## Appendix: The weak-contrast assumption for an exponential gel layer

### Model and leading result

Light of vacuum wavelength $\lambda$ falls at normal incidence from a developer, $x<0$, on a resist film, $0<x<L$, on a substrate. The media do not absorb. The polymer fraction relative to its value deep in the film is $1-e^{-x/d}$, and the refractive index is linear in this fraction. With $n_s$ for the developer and $n_p$ for the film interior,

$$n(x)=n_p\left(1-\delta e^{-x/d}\right),\qquad \delta=\frac{n_p-n_s}{n_p},\qquad x>0 .$$

The film is thick enough that $e^{-L/d}$ is dropped. Fields vary as $e^{-i\omega t}$, and

$$k_0=\frac{2\pi}{\lambda},\qquad k=k_0n_p,\qquad q=2kd .$$

The reflection amplitude $r$ of the gel layer refers to $x=0$. A sharp surface there would have $r_0=(n_s-n_p)/(n_s+n_p)=-\delta/(2-\delta)$. For weak contrast the result is

$$\left|\frac{r}{r_0}\right|=\frac{1}{\sqrt{1+q^2}},\qquad X=\frac{\arctan q}{2k},$$

where $X$ is the depth of the apparent surface below $x=0$. An interferometric thickness evaluated with the index $n_p$ is then too small by $X$. The assumption examined here is that $\delta$ is so small that terms of relative order $\delta$ can be dropped.

### Where the assumption enters

Split the field into local forward and backward waves, $E=a+b$ and $E'=ik_0n(a-b)$. The wave equation $E''+k_0^2n^2E=0$ then gives

$$a'=ik_0n\,a-\frac{n'}{2n}(a-b),\qquad b'=-ik_0n\,b+\frac{n'}{2n}(a-b),$$

and the ratio $\rho=b/a$ obeys

$$\rho'=-2ik_0n\,\rho+\frac{n'}{2n}\left(1-\rho^2\right).$$

For the gel layer alone, $\rho$ vanishes deep in the film. Since $\rho$ and $n'$ are both of order $\delta$, the term with $\rho^2$ contributes at order $\delta^3$. Without it,

$$r=\rho(0)=-\int_0^\infty\frac{n'}{2n}\,\exp\left(2ik_0\int_0^x n\,dx'\right)dx .$$

Weak contrast is now used twice: $n$ is replaced by $n_p$ in the denominator and in the phase. With $u=x/d$ this leaves

$$r\simeq-\frac{\delta}{2}\int_0^\infty e^{-u+iqu}\,du=-\frac{\delta}{2}\,\frac{1}{1-iq}.$$

Division by $r_0\simeq-\delta/2$ gives the modulus $1/\sqrt{1+q^2}$ and the phase $\arctan q$. The assumption enters again when this phase is turned into a depth, because the wave to the substrate is taken to cross the gel as if its index were $n_p$.

### First correction to the top reflection

Keep the next order in $\delta$, with $q\delta$ also small. The two replaced factors become

$$\frac{n'}{2n}=\frac{\delta}{2d}\left(e^{-u}+\delta e^{-2u}\right),\qquad 2k_0\int_0^x n\,dx'=qu-q\delta\left(1-e^{-u}\right).$$

Expanding the exponential and integrating term by term,

$$r=-\frac{\delta}{2}\left\{\frac{1}{1-iq}+\delta\left[\frac{1+iq}{2-iq}-\frac{iq}{1-iq}\right]\right\}.$$

The sharp surface has $r_0=-(\delta/2)(1+\delta/2)$ to the same order. The quotient simplifies to

$$\frac{r}{r_0}=\frac{1}{1-iq}\left[1+\frac{3\delta}{2}\,\frac{q}{q+2i}\right].$$

Its modulus and phase are, to first order in $\delta$,

$$\left|\frac{r}{r_0}\right|=\frac{1}{\sqrt{1+q^2}}\left[1+\frac{3\delta q^2}{2(4+q^2)}\right],\qquad \theta=\arctan q-\frac{3\delta q}{4+q^2}.$$

For $\delta>0$ the fringes are damped less than the leading result says.

### First correction to the apparent surface

Consider the interference between the top reflection and the wave reflected once at the substrate. In the equation for $a'$, the coupling to $b$ changes the transmitted wave at order $\delta^2$. To first order its phase is therefore $k_0\int n\,dx$, and the amplitude factors for the way in and the way back cancel. The fringe amplitude thus follows $|r/r_0|$, and the phase difference between the two waves, apart from constants shared with a sharp film, is

$$2k_0\int_0^L n\,dx-\theta=2kL-q\delta-\theta .$$

A sharp film whose surface lies at $X$ gives $2k(L-X)$. Equating the two,

$$X=\frac{\theta+q\delta}{2k}=\frac{1}{2k}\left[\arctan q+\delta\,\frac{q(1+q^2)}{4+q^2}\right].$$

The correction to $\theta$ alone would raise the apparent surface when $\delta>0$. The shorter optical path to the substrate outweighs it, so the apparent surface moves deeper.

### Size for a negative resist in xylene

As a model of a lightly crosslinked negative resist in xylene at $\lambda=$ 850 nm, take the assumed indices $n_s=$ 1.49 and $n_p=$ 1.54 and an assumed decay length $d=$ 60 nm. Then $\delta=$ 0.0325, $q=$ 1.37 and $q\delta=$ 0.0444.

A solution of the wave equation without expansion in $\delta$ tests the correction. With $y=e^{-x/d}$ and Kummer's function $M(z)={}_1F_1(\tfrac12;1-iq;z)$, the wave that runs into the film is

$$E=e^{ikx+iq\delta y/2}\,M(-iq\delta y).$$

Continuity of $E$ and $E'$ at $x=0$ gives

$$r=-\frac{\delta G}{1-\delta+\delta G},\qquad t=\frac{1+r}{e^{iq\delta/2}M(z)},\qquad G=\frac{M'(z)}{M(z)},\qquad z=-iq\delta .$$

By reciprocity the phase of transmission is the same in both directions, so $2kX=\arg(r/r_0)-2\arg t$.

| Quantity | Leading result | With first correction | Without expansion |
|---|---|---|---|
| $\lvert r/r_0\rvert$ | 0.5907 | 0.5998 | 0.5999 |
| $X$ (nm) | 41.24 | 42.19 | 42.19 |

The first correction raises the fringe amplitude by 1.55 % of its leading value. It moves the apparent surface deeper by 0.952 nm. This shift is the sum of −0.996 nm from the phase of the top reflection and 1.95 nm from the optical path. Both corrected values agree with the unexpanded solution to within half a percent.

### Which index belongs in $k$

The leading damping formula does not fix the index in $k$, since exchanging $n_p$ for $n_s$ changes it at the order that was dropped. With $n_s$, $q$ becomes $q(1-\delta)$ and the leading amplitude grows by the factor $1+\delta q^2/(1+q^2)$. The relative correction that remains is

$$\frac{3\delta q^2}{2(4+q^2)}-\frac{\delta q^2}{1+q^2}=\delta\,\frac{q^2(q^2-5)}{2(1+q^2)(4+q^2)} .$$

It vanishes at $q=\sqrt5$, which in this model means $d=$ 98.2 nm. At the assumed decay length it is −0.565 %, smaller in magnitude than the correction with $n_p$. For the damping at the assumed decay length, the developer index is therefore the better choice in the leading formula. The conversion of fringe phase to thickness keeps $n_p$, because $X$ was defined by a sharp film of that index.

With the developer index in $k$ the remaining correction changes sign as the decay length grows, whereas with $n_p$ it stays positive and rises steadily. The curves show the first-order relative corrections to the leading fringe amplitude against $d$, for $\lambda=$ 850 nm, $n_s=$ 1.49 and $n_p=$ 1.54.

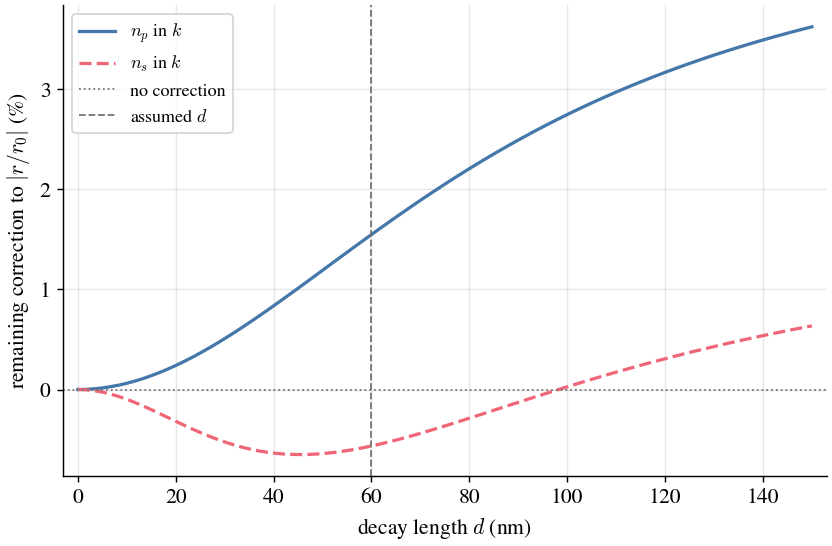

